# Laser-assisted electron scattering: the Bunkin–Fedorov and Kroll–Watson formulas

An electron that scatters in a laser field can leave with its energy changed by $n$ photon energies. This guide derives how the cross section divides among the values of $n$. At each **Predict** line, stop and answer before reading on.

## 1. Premises and conventions

1. The electron has charge $-e$ with $e>0$ and mass $m$, and moves non-relativistically. SI units are used.
2. The laser field is classical, monochromatic, linearly polarised and uniform in space:
$$\mathbf A(t)=\frac{\mathbf E_0}{\omega}\cos\omega t,\qquad \mathbf E(t)=-\dot{\mathbf A}=\mathbf E_0\sin\omega t .$$
3. The target is a fixed, short-range static potential $V(\mathbf r)$, which the laser leaves unchanged.
4. The momentum $\mathbf p$ is the cycle average of the kinetic momentum $\mathbf p+e\mathbf A(t)$. The incident flux is likewise cycle-averaged.

Write $W=p^2/2m$ for the incident energy. Positive $n$ means net absorption of $n$ photons, so that
$$W_n=\frac{p_n^2}{2m}=W+n\hbar\omega>0 .$$

## 2. The electron in the laser field alone

Without the target, the Schrödinger equation is
$$i\hbar\,\partial_t\chi=\frac{(-i\hbar\nabla+e\mathbf A)^2}{2m}\chi .$$

> **Predict.** The field is uniform. Which quantum number survives, and what remains to be found?

The Hamiltonian commutes with $-i\hbar\nabla$, so a plane wave keeps its $\mathbf p$ and acquires a time-dependent phase. In a box of volume $L^3$,
$$\chi_{\mathbf p}=L^{-3/2}e^{i\mathbf p\cdot\mathbf r/\hbar-i\Phi_{\mathbf p}(t)},\qquad \hbar\dot\Phi_{\mathbf p}=\frac{(\mathbf p+e\mathbf A)^2}{2m}.$$
Expand the square and integrate from $0$ to $t$:
$$\hbar\Phi_{\mathbf p}=Wt+\mathbf p\cdot\boldsymbol\alpha_0\sin\omega t+\frac{e^2}{2m}\int_0^t A^2\,dt',\qquad \boldsymbol\alpha_0=\frac{e\mathbf E_0}{m\omega^2}.$$
This is the non-relativistic Volkov wave. Its last term does not depend on $\mathbf p$, so it cancels between the initial and final waves.

## 3. The first Born amplitude

For $\mathbf p'\neq\mathbf p$, first order in $V$ gives
$$S=-\frac i\hbar\int dt\,\langle\chi_{\mathbf p'}|V|\chi_{\mathbf p}\rangle .$$
Let $\mathbf Q=\mathbf p-\mathbf p'$ and $\tilde V(\mathbf Q)=\int V(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf r/\hbar}d^3r$. The space integral yields $\tilde V(\mathbf Q)$, and the phases combine to
$$S=-\frac{i}{\hbar L^3}\tilde V(\mathbf Q)\int dt\,e^{i(W'-W)t/\hbar-iz\sin\omega t},\qquad
\boxed{z=\frac{e\mathbf E_0\cdot(\mathbf p-\mathbf p')}{m\hbar\omega^2}}$$
where $W'=p'^2/2m$.

> **Predict.** The factor $e^{-iz\sin\omega t}$ is periodic. Which final energies can the time integral select?

A periodic function has a Fourier series. Bessel's integral identifies its coefficients:
$$e^{-iz\sin\theta}=\sum_n J_n(z)e^{-in\theta},\qquad J_n(z)=\frac1{2\pi}\int_0^{2\pi}e^{i(n\theta-z\sin\theta)}d\theta .$$
Each term integrates to a delta function:
$$S=-\frac{i}{\hbar L^3}\tilde V(\mathbf Q)\sum_nJ_n(z)\,2\pi\hbar\,\delta(W'-W-n\hbar\omega).$$
The final energies are therefore $W_n$.

## 4. From amplitude to cross section

Products of delta functions with different $n$ vanish, so the lines do not interfere. For interaction time $\tau$, one factor $2\pi\hbar\,\delta(0)$ stands for $\int dt=\tau$. Dividing $|S|^2$ by $\tau$ gives the rate into one final state:
$$w_n=\frac{2\pi}{\hbar L^6}|\tilde V|^2J_n^2(z)\,\delta(W'-W_n).$$
The number of final states is
$$\frac{L^3d^3p'}{(2\pi\hbar)^3}=\frac{L^3m\,p'\,dW'd\Omega}{(2\pi\hbar)^3},$$
and the mean incident flux is $p/(mL^3)$. Multiply the rate by the number of states, integrate over $W'$ and divide by the flux:
$$\frac{d\sigma_n}{d\Omega}=\frac{p_n}{p}\left(\frac{m}{2\pi\hbar^2}\right)^2|\tilde V(\mathbf Q_n)|^2J_n^2(z_n).$$
Here $\mathbf Q_n=\mathbf p-\mathbf p_n$, and $z_n$ is $z$ evaluated with $\mathbf p'=\mathbf p_n$.

> **Predict.** Switch off the field. What is left?

Since $J_0(0)=1$ and all other $J_n(0)$ vanish, the elastic line remains. Its cross section is the field-free Born result $d\sigma^{B}_{\rm el}/d\Omega=(m/2\pi\hbar^2)^2|\tilde V(\mathbf Q)|^2$. Hence
$$\boxed{\frac{d\sigma_n}{d\Omega}=\frac{p_n}{p}\,J_n^2(z_n)\,\frac{d\sigma^{B}_{\rm el}}{d\Omega}(\mathbf Q_n)}$$
This is the Bunkin–Fedorov formula. It rests on the four premises and on first order in $V$; the photon energy has not been assumed small.

## 5. Beyond the Born approximation: Kroll–Watson

Now keep $V$ to all orders. With $\Psi_{\mathbf p}$ the full wave that develops from $\chi_{\mathbf p}$, the amplitude is
$$S=-\frac i\hbar\int dt\,\langle\chi_{\mathbf p'}|V|\Psi_{\mathbf p}\rangle .$$

**Additional premise A.** The field changes so slowly that, within the range of $V$, $\Psi_{\mathbf p}$ may be replaced by the scattering state for the momentary value of $\mathbf A$.

> **Predict.** A constant $\mathbf A$ carries no electric field. How is this state related to the field-free one?

A phase factor removes the constant potential, because
$$(-i\hbar\nabla+e\mathbf A)\,e^{-ie\mathbf A\cdot\mathbf r/\hbar}g=e^{-ie\mathbf A\cdot\mathbf r/\hbar}(-i\hbar\nabla g).$$
Let $\psi^+_{\mathbf k}$ be the field-free scattering state with incident wave $e^{i\mathbf k\cdot\mathbf r/\hbar}$. Then
$$\Psi_{\mathbf p}\to L^{-3/2}e^{-i\Phi_{\mathbf p}}e^{-ie\mathbf A\cdot\mathbf r/\hbar}\psi^+_{\mathbf p+e\mathbf A}(\mathbf r),$$
whose incident part is $\chi_{\mathbf p}$. In the amplitude, $\tilde V$ is thereby replaced by
$$T(\mathbf p'+e\mathbf A,\mathbf p+e\mathbf A),\qquad T(\mathbf k',\mathbf k)=\int e^{-i\mathbf k'\cdot\mathbf r/\hbar}V\psi^+_{\mathbf k}\,d^3r .$$
At fixed $\mathbf p$ and $\mathbf p_n$ this is a function $T(c)$ of $c=\cos\omega t$. The Fourier coefficient for line $n$ becomes
$$M_n=\frac1{2\pi}\int_0^{2\pi}T(\cos\theta)\,e^{i(n\theta-z_n\sin\theta)}d\theta .$$

**Additional premise B.** $z_n\neq0$, and $T(c)$ is linear in $c$ on an interval that contains $[-1,1]$ and $n/z_n$.

> **Predict.** About which value of $c$ should $T$ be expanded so that the linear term drops out?

The exponential has the derivative
$$\frac{d}{d\theta}e^{i(n\theta-z_n\sin\theta)}=i(n-z_n\cos\theta)\,e^{i(n\theta-z_n\sin\theta)} .$$
Its integral over a period is zero. Choose $c_*=n/z_n$: the term proportional to $\cos\theta-c_*$ then integrates to zero, and
$$M_n=T(c_*)\,J_n(z_n).$$

It remains to interpret $T(c_*)$. Let $\mathbf p^*$ and $\mathbf p_n^*$ be the kinetic momenta at $c_*$:
$$\mathbf p^*=\mathbf p+\mathbf s_n,\quad \mathbf p_n^*=\mathbf p_n+\mathbf s_n,\quad \mathbf s_n=\frac{e\mathbf E_0}{\omega}\frac n{z_n}=\frac{n m\hbar\omega\,\mathbf E_0}{\mathbf E_0\cdot\mathbf Q_n}.$$
Their squares differ by
$$|\mathbf p_n^*|^2-|\mathbf p^*|^2=p_n^2-p^2-2\,\mathbf s_n\cdot\mathbf Q_n=2mn\hbar\omega-2mn\hbar\omega=0 .$$
So $T(c_*)$ describes an elastic field-free collision. The steps of Section 4, with $M_n$ in place of $\tilde VJ_n$, give the Kroll–Watson formula:
$$\boxed{\frac{d\sigma_n}{d\Omega}=\frac{p_n}{p}\,J_n^2(z_n)\,\frac{d\sigma_{\rm el}}{d\Omega}(\mathbf p^*\to\mathbf p_n^*)}$$
In the Born case $T=\tilde V(\mathbf Q_n)$, and $\mathbf p^*-\mathbf p_n^*=\mathbf Q_n$. The formula then reduces to the Bunkin–Fedorov result.

## 6. Sum over lines and cutoff

> **Predict.** The factor $e^{-iz\sin\theta}$ has modulus one. What does this imply for $\sum_nJ_n^2(z)$?

Parseval's theorem gives
$$\sum_nJ_n^2(z)=\frac1{2\pi}\int_0^{2\pi}|e^{-iz\sin\theta}|^2d\theta=1 .$$
Applied to the derivative of the same function, it gives
$$\sum_nn^2J_n^2(z)=\frac1{2\pi}\int_0^{2\pi}z^2\cos^2\theta\,d\theta=\frac{z^2}2 .$$
Since $J_{-n}=(-1)^nJ_n$, the mean of $n$ with weights $J_n^2$ is zero.

For the cross-section sum, take the Bunkin–Fedorov formula with a bounded, continuous $d\sigma^B_{\rm el}/d\Omega$. Let $\hbar\omega/W\to0$ at fixed $\mathbf p$, final direction and $Z=\alpha_0p/\hbar$. For each fixed $n$, $p_n\to p$, $z_n\to z_0$ and $\mathbf Q_n\to\mathbf Q_0$.

To exchange limit and sum, we need a bound on large $n$. For $n\geq0$, Poisson's integral is
$$J_n(x)=\frac{(x/2)^n}{\sqrt\pi\,\Gamma(n+\frac12)}\int_{-1}^1(1-s^2)^{n-1/2}\cos(xs)\,ds .$$
Replacing the cosine by one gives $|J_n(x)|\le(|x|/2)^{|n|}/|n|!$, which also covers negative $n$. For $\hbar\omega\le W$ we have $p_n\le p\sqrt{1+|n|}$, hence $|z_n|\le Z(1+\sqrt{1+|n|})$. The factorial outgrows the resulting power, so a summable bound independent of $\hbar\omega/W$ exists. Therefore
$$\boxed{\sum_n\frac{d\sigma_n}{d\Omega}\longrightarrow\frac{d\sigma^B_{\rm el}}{d\Omega}(\mathbf Q_0)}$$
The laser redistributes the electrons in energy and, in this limit, leaves their summed angular distribution unchanged.

> **Predict.** Where should the spectrum of lines end?

The phase $n\theta-z\sin\theta$ is stationary where $\cos\theta=n/z$. Real solutions require $|n|\le|z|$. Beyond that there is no stationary point, and the factorial bound forces the lines to die out as $|n|$ grows. The cutoff is thus near $|n|=|z|$.

Each line stays weak while $z$ is well below $n$, rises steeply around $z=n$ and reaches its highest maximum a little beyond. The curves show the weights $J_n^2(z)$ of the lines $n=4$, 8 and 12 against the Bessel argument $z$, and the vertical lines mark $z=n$ for each.

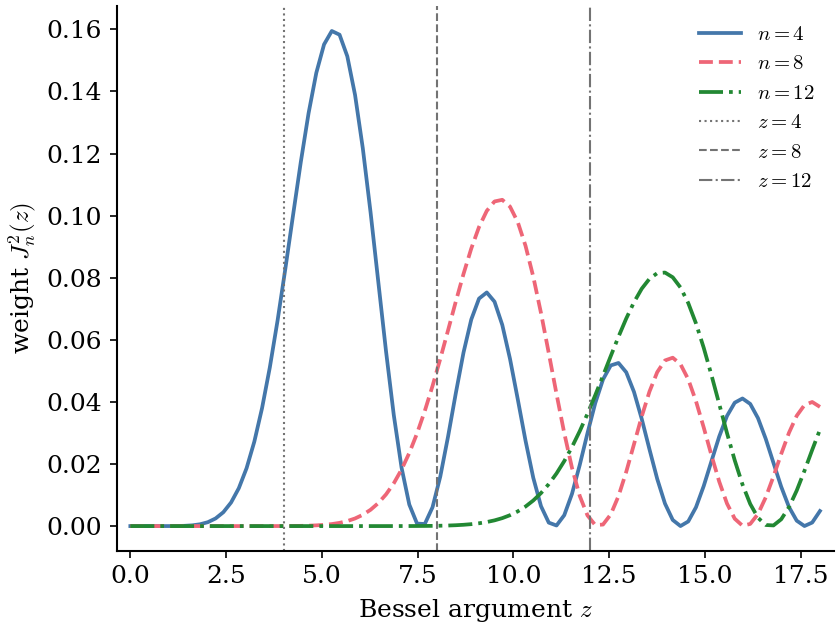

## 7. The relativistic argument

Now let the electron be relativistic, and treat its wave in the laser field covariantly. Use the metric $(+,-,-,-)$, $k=(\omega/c,\mathbf k)$, $p=(\mathcal E/c,\mathbf p)$ with total energy $\mathcal E$, and $A^\mu=a\,\epsilon^\mu\cos\varphi$ with $\varphi=k\cdot x$, $a=E_0/\omega$, $\epsilon=(0,\hat{\mathbf E}_0)$ and $k\cdot\epsilon=0$. Try the action $\mathcal S=-p\cdot x+g(\varphi)$ in
$$(-\partial\mathcal S+eA)^2=m^2c^2 .$$
Because $k^2=0$ and $p^2=m^2c^2$, this leaves
$$g'(\varphi)=\frac{2e\,p\cdot A+e^2A^2}{2\,k\cdot p}.$$
The term linear in $A$ gives the phase difference between initial and final waves as $-z_{\rm rel}\sin\varphi$, with
$$z_{\rm rel}=-\frac{ea}{\hbar}\left(\frac{\epsilon\cdot p}{k\cdot p}-\frac{\epsilon\cdot p'}{k\cdot p'}\right).$$
As $c\to\infty$, $k\cdot p\to m\omega$; with $\epsilon\cdot p=-\hat{\mathbf E}_0\cdot\mathbf p$, this becomes the earlier $z$. The $A^2$ terms of the two waves then cancel. At finite $c$ these terms and the Dirac spinor factors add further harmonics, so $z_{\rm rel}$ replaces $z$ as the argument, but a single factor $J_n^2$ need not describe the line.

## 8. Numerical illustration: electrons on CCl₄

Electrons of 1000 eV meet CCl₄ in a laser field of wavelength 800 nm and intensity 10¹² W/cm². The molecule enters as the static potential of premise 3. Choose $\mathbf E_0$ parallel to the incident momentum, and detect at a right angle to it, perpendicular also to the laser's propagation direction.

> **Predict.** How does $z_n$ depend on $n$ in this geometry?

It does not: $\mathbf E_0\cdot\mathbf p_n=0$, so every line has $z=\alpha_0p/\hbar$. From $I=\tfrac12\varepsilon_0cE_0^2$, the field amplitude is 2.74 V/nm. The chain continues as follows:

- photon energy: 1.55 eV
- quiver amplitude $\alpha_0$: 0.0871 nm
- electron wavenumber $p/\hbar$: 162 nm⁻¹
- Bessel argument: $z=$ 14.1

The relativistic argument is 14.09, against 14.11 without relativity; they differ by less than one percent.

Define $R_n=(p_n/p)J_n^2(z)$, the factor multiplying the field-free elastic cross section. It contains no property of the molecule and is the same for every molecular orientation.

| $n$ | $R_n$ | $R_{-n}$ |
|---:|---:|---:|
| 0 | 0.0243 | 0.0243 |
| 4 | 0.00298 | 0.00296 |
| 8 | 0.0546 | 0.0540 |
| 12 | 0.0814 | 0.0799 |
| 14 | 0.0376 | 0.0368 |
| 16 | 0.00507 | 0.00494 |
| 20 | 9.64 × 10⁻⁶ | 9.35 × 10⁻⁶ |

The largest tabulated factor is at $n=12$, just below the cutoff. Lines with $|n|\le14$ carry a fraction 0.956 of $\sum_nJ_n^2$.

For $n=12$, $\mathbf s_n$ has magnitude $nm\hbar\omega/p$ and points along $\mathbf p$. The Kroll–Watson formula therefore takes the elastic cross section at 1019 eV and a scattering angle of 89.5 degrees.

Finally, expand $p_n/p=\sqrt{1+n\hbar\omega/W}$ to second order and use the moments of Section 6:
$$\sum_nR_n\simeq1-\frac{z^2}{16}\left(\frac{\hbar\omega}{W}\right)^2 .$$
The directly computed sum falls short of one by 2.99 × 10⁻⁵. If the elastic cross section is taken as constant over these lines, their sum returns the field-free value to that accuracy, although the elastic line alone retains a fraction 0.0243 of it.